For a free electron of momentum $p$, the Dirac equation couples a large and a small component. In atomic units, with electron mass 1 and $c$ the speed of light, it reduces to a $2\times2$ matrix with diagonal elements $\pm c^2$ and off-diagonal element $cp$. Rotating the two components into each other by an angle $\theta$ changes the coupling to

$$cp\cos2\theta-c^2\sin2\theta .$$

The two terms are drawn separately below, the first for four momenta. The coupling vanishes where they are equal.

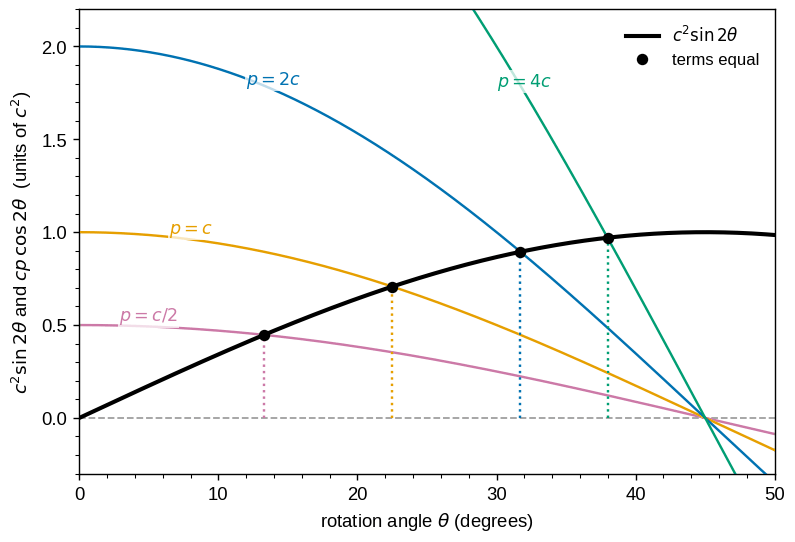

Such an angle exists for every positive momentum. At the left edge each coloured curve lies above the black one; at 45° it has fallen to zero, while the black curve has reached its maximum. One term falls and the other rises all the way between, so they meet exactly once. However large $p$ is, the meeting point stays below 45°, because there the momentum term is zero and the rest-energy term $c^2$ is left unopposed. Without mass the black curve would lie flat on the dashed line, and a single angle, 45°, would decouple all momenta.

The dots also give the energy. Equality of the terms means $\tan2\theta=p/c$, hence $\cos2\theta=c^2/E$, where $E=\sqrt{c^4+c^2p^2}$ is the energy including the rest energy. Between the left edge and its dot, a coloured curve therefore shrinks by exactly the factor $c^2/E$. For the blue curve, dividing the starting height by the height of the dot gives about 2.2, in agreement with $E/c^2=\sqrt5$. This momentum, $p=2c$, lies beyond the range in which the expansion of $E$ in powers of $p/c$ converges, yet the crossing is as well defined as the others.

The Douglas–Kroll–Hess method takes this rotation as its first step. The free particle is then exact; a potential that varies in space generally couples the two branches again, and the later steps reduce that coupling in powers of the potential.